HOW MANY LIGANDS LEAVE IN THE METAL PULSE?

LECTURER: A precursor MLₙ and water deposit the oxide MO_(n/2). Each ligand L is monovalent, and the metal keeps its oxidation state n. A mass balance is read three times per cycle: m₀ before the metal pulse, m₁ after the purge that follows it, and m₂ after the water pulse and its purge. M(X) denotes the mass of one formula unit X. The unknown x is the number of ligands that leave as HL between m₀ and m₁, per metal atom deposited.

STUDENT: Three masses, and you want a reaction mechanism?

LECTURER: I want one number, x. These are the premises:
– Growth is steady: each cycle returns the surface to its starting composition.
– HL is the sole product that leaves, and its hydrogen comes from surface hydroxyls.
– No metal leaves after it has been deposited.
– No intact precursor or water is left loosely adsorbed at a reading.
– Until Problem 4, every ligand is gone by the end of the cycle.

PROBLEM 1. THE WATER PULSE

Per deposited metal atom, how many water molecules are taken up in the water pulse, and what is the mass gain of the full cycle?

STUDENT: Surely the water uptake depends on x. If more ligands are left over, more water is needed to remove them.

LECTURER: Count hydrogen before deciding. The metal pulse removes x ligands as HL, and each takes one hydrogen from the surface. What must the water pulse do?

STUDENT: Remove the other n − x ligands, which takes n − x hydrogens. And it must put back the x hydrogens that the metal pulse took, because the surface has to return to its starting composition.

LECTURER: So if w water molecules are taken up, they bring 2w hydrogens:

2w = (n − x) + x = n, hence w = n/2.

STUDENT: The x cancels. Fewer leftover ligands means more hydroxyls to restore.

LECTURER: And the n/2 oxygen atoms brought in are those of MO_(n/2). The mass gain in the water pulse is

(n/2) M(H₂O) − (n − x) M(HL).

Over the full cycle, MLₙ and n/2 water molecules come in and n molecules of HL go out:

M(MLₙ) + (n/2) M(H₂O) − n M(HL) = M(MO_(n/2)).

Answer: n/2 water molecules, and a cycle gain of M(MO_(n/2)) per metal atom, whatever x is.

PROBLEM 2. THE RATIO

Let N metal atoms be deposited per unit area in a cycle. Find R = (m₁ − m₀)/(m₂ − m₀), and solve it for x.

STUDENT: I don't know N. That is the growth per cycle, and it is what the steric and site-limited models argue about.

LECTURER: Write it down anyway. In the metal pulse each metal atom brings in a whole MLₙ and sends out x molecules of HL:

m₁ − m₀ = N [M(MLₙ) − x M(HL)].

Problem 1 gives the full cycle:

m₂ − m₀ = N M(MO_(n/2)).

STUDENT: Then N divides out:

R = [M(MLₙ) − x M(HL)] / M(MO_(n/2)).

LECTURER: Multiply by the oxide mass and isolate x:

x = [M(MLₙ) − R M(MO_(n/2))] / M(HL).

STUDENT: My balance may have the wrong calibration factor.

LECTURER: If all three readings carry the same factor, it multiplies both differences and cancels like N. A constant offset drops out of each difference.

STUDENT: And if some HL forms in the metal pulse but sticks until the water pulse?

LECTURER: Its mass is still on the balance at m₁, so it doesn't count in x. Suppose y molecules form per metal atom and z of them stay until the water pulse. The metal-pulse gain is then M(MLₙ) − (y − z) M(HL), and the formula returns x = y − z. It counts departures, not bond-breaking events.

STUDENT: Could I use the water-pulse gain as an independent check?

LECTURER: Divide it by the cycle gain: (m₂ − m₁)/(m₂ − m₀) = 1 − R. It comes from the same three readings and gives the same x.

Answer: the two formulas for R and x above. Since 0 ≤ x ≤ n, R must lie between [M(MLₙ) − n M(HL)]/M(MO_(n/2)) and M(MLₙ)/M(MO_(n/2)). A value outside this interval contradicts at least one premise or the readings.

PROBLEM 3. A FRACTIONAL ANSWER

A fraction f_k of the deposited metal atoms releases k ligands in the metal pulse, with k = 0, 1, …, n. What does the formula for x return?

STUDENT: This is my main objection. A molecule can't lose one and a half ligands.

LECTURER: One molecule can't, but the balance weighs all of them. Average the gain per metal atom, using Σ f_k = 1:

Σ f_k [M(MLₙ) − k M(HL)] = M(MLₙ) − M(HL) Σ k f_k.

STUDENT: So x = Σ k f_k, the mean. Can I recover the fractions from it?

LECTURER: Try n ≥ 3 and a mean between 1 and 2. If the sites release one or two ligands, then (1 − f₂) + 2f₂ = x, so f₂ = x − 1. If they release one or three, then (1 − f₃) + 3f₃ = x, so f₃ = (x − 1)/2. Both mixtures give the same R.

Answer: the formula returns the mean number released per deposited metal atom. For n ≥ 3 and 1 < x < 2, that mean does not determine the distribution.

PROBLEM 4. TWO WAYS TO MOVE THE ANSWER

(a) The three readings have independent errors with the same standard uncertainty u. Find the standard uncertainty of x to first order in the errors.

(b) Now let r ligands per metal atom stay in the film permanently, while growth remains steady and the other premises hold. How does x change at fixed R?

STUDENT: For (a) I would add the relative uncertainties of the two differences in quadrature.

LECTURER: Both differences contain m₀, so their errors are correlated. Differentiate with respect to the readings themselves. With b = m₂ − m₀,

∂R/∂m₁ = 1/b,  ∂R/∂m₂ = −R/b,  ∂R/∂m₀ = (R − 1)/b.

The squares add up to [1 + R² + (R − 1)²]/b² = 2(1 − R + R²)/b². The slope of x against R is −M(MO_(n/2))/M(HL), so

u(x) = [M(MO_(n/2))/M(HL)] · (u/|b|) · √[2(1 − R + R²)].

STUDENT: For (b), the metal-pulse gain has the same form as before. The cycle gain must change, because the film is no longer pure oxide.

LECTURER: Repeat the hydrogen count. The water pulse now removes n − x − r ligands and restores x hydrogens, so 2w = n − r. The cycle adds MO_((n−r)/2)L_r, with mass

M(MLₙ) + [(n − r)/2] M(H₂O) − (n − r) M(HL)
= M(MO_(n/2)) + r [M(HL) − M(H₂O)/2].

Put this mass in place of M(MO_(n/2)) in the formula for x:

x(r) = x(0) − r R [1 − M(H₂O)/(2 M(HL))].

Answer: (a) is the expression for u(x), and (b) is the expression for x(r). When M(HL) exceeds half of M(H₂O) and R is positive, ignoring retained ligands makes x too large.

PROBLEM 5. TiCl₄ AND WATER AT 150 °C

The following record is invented for this exercise, with areal masses in amu/nm²:

m₀ = 2400
m₁ = 2580
m₂ = 2508
u = 2 for each reading

The atomic masses are Ti 47.867, Cl 35.45, O 15.999 and H 1.008, in amu. Find x and its uncertainty. Then find how many hydroxyls are consumed and how many chlorines are left per nm² after the metal pulse. Finally, test x against an assumed chlorine retention of r = 0.05 per titanium.

STUDENT: Before any arithmetic: the mass falls during the water pulse. We add oxygen and the film gets lighter?

LECTURER: Tabulate what the balance predicts. Here n = 4 and HL is HCl, and the formula masses are

M(TiCl₄) = 189.667 amu
M(HCl) = 36.458 amu
M(TiO₂) = 79.865 amu
M(H₂O) = 18.015 amu

The water-pulse gain per titanium is 2 M(H₂O) − (4 − x) M(HCl):

x = 0: R = 2.375, water-pulse gain −110 amu
x = 1: R = 1.918, water-pulse gain −73.3 amu
x = 2: R = 1.462, water-pulse gain −36.9 amu
x = 3: R = 1.005, water-pulse gain −0.428 amu
x = 4: R = 0.5489, water-pulse gain 36.0 amu

STUDENT: So the loss is the departing HCl outweighing the incoming water.

LECTURER: Yes. The sign changes where 2 M(H₂O) = (4 − x) M(HCl), at x = 3.012. Below that value the water pulse lowers the mass, and R exceeds 1. Now use the record.

STUDENT: The metal pulse adds 180 amu/nm² and the full cycle adds 108 amu/nm², so R = 1.667. Then

x = [M(TiCl₄) − R M(TiO₂)] / M(HCl) = 1.55.

LECTURER: And the uncertainty from Problem 4(a) is u(x) = 0.083.

STUDENT: Where did the temperature go? I could have used the same formula at any other temperature.

LECTURER: The formula contains masses and no rate or equilibrium constant. The temperature labels the conditions of the record. It can affect x through the readings, and the premises must hold at that temperature.

STUDENT: Then what does this x say about the surface?

LECTURER: It is a mean between one and two chlorines released per titanium. With sites that release one or two, a fraction 0.551 of the titanium atoms releases two. With sites that release one or three, a fraction 0.276 releases three. The record fits both.

For the areal counts we need N, and here the absolute calibration matters:

N = (m₂ − m₀)/M(TiO₂) = 1.35 Ti per nm².

If no HCl formed in the metal pulse remains adsorbed at m₁, the metal pulse consumes xN = 2.10 hydroxyls per nm². It leaves (4 − x)N = 3.31 chlorines per nm².

STUDENT: So was the pulse limited by sites or by crowding?

LECTURER: Read the two counts under each hypothesis, again with no HCl adsorbed at m₁. If the pulse stopped because the reactive hydroxyls ran out, their initial density was xN. If it stopped because the chlorine layer was full, the capacity of that layer is (4 − x)N. The three masses fit either reading.

STUDENT: One last objection. You assumed that all the chlorine leaves.

LECTURER: Then use the assumed retention, r = 0.05. Problem 4(b) shifts x by −0.063, to 1.49. In this model the shift is smaller in size than u(x), and the mean stays between one and two.

Answer: for this record, with complete chlorine removal, x = 1.55 ± 0.083 chlorines leave as HCl per titanium in the metal pulse, and the remaining 2.45 leave in the water pulse.

How does x divide the mass gain of a cycle between the two pulses? The gains per deposited titanium are plotted against x for TiCl₄ and water with complete chlorine removal: as x rises, the metal-pulse gain falls and the water-pulse gain rises by the same amount, so the full cycle always gains 79.865 amu. At the record's x = 1.55 the water pulse lowers the mass, and its gain reaches zero only at x = 3.012, where the metal-pulse gain equals that of the full cycle.

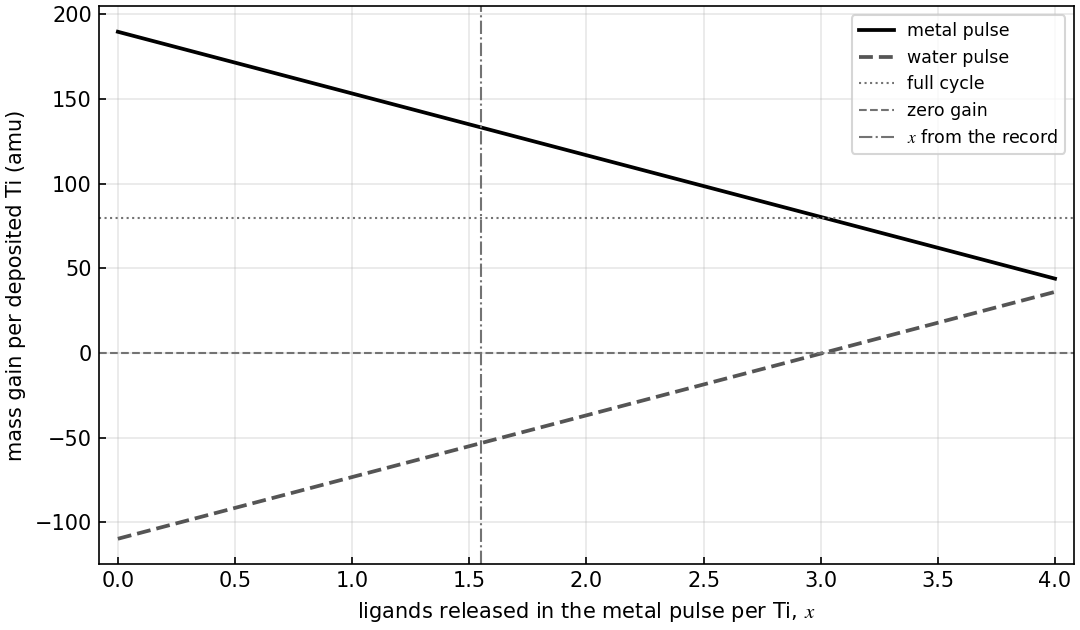

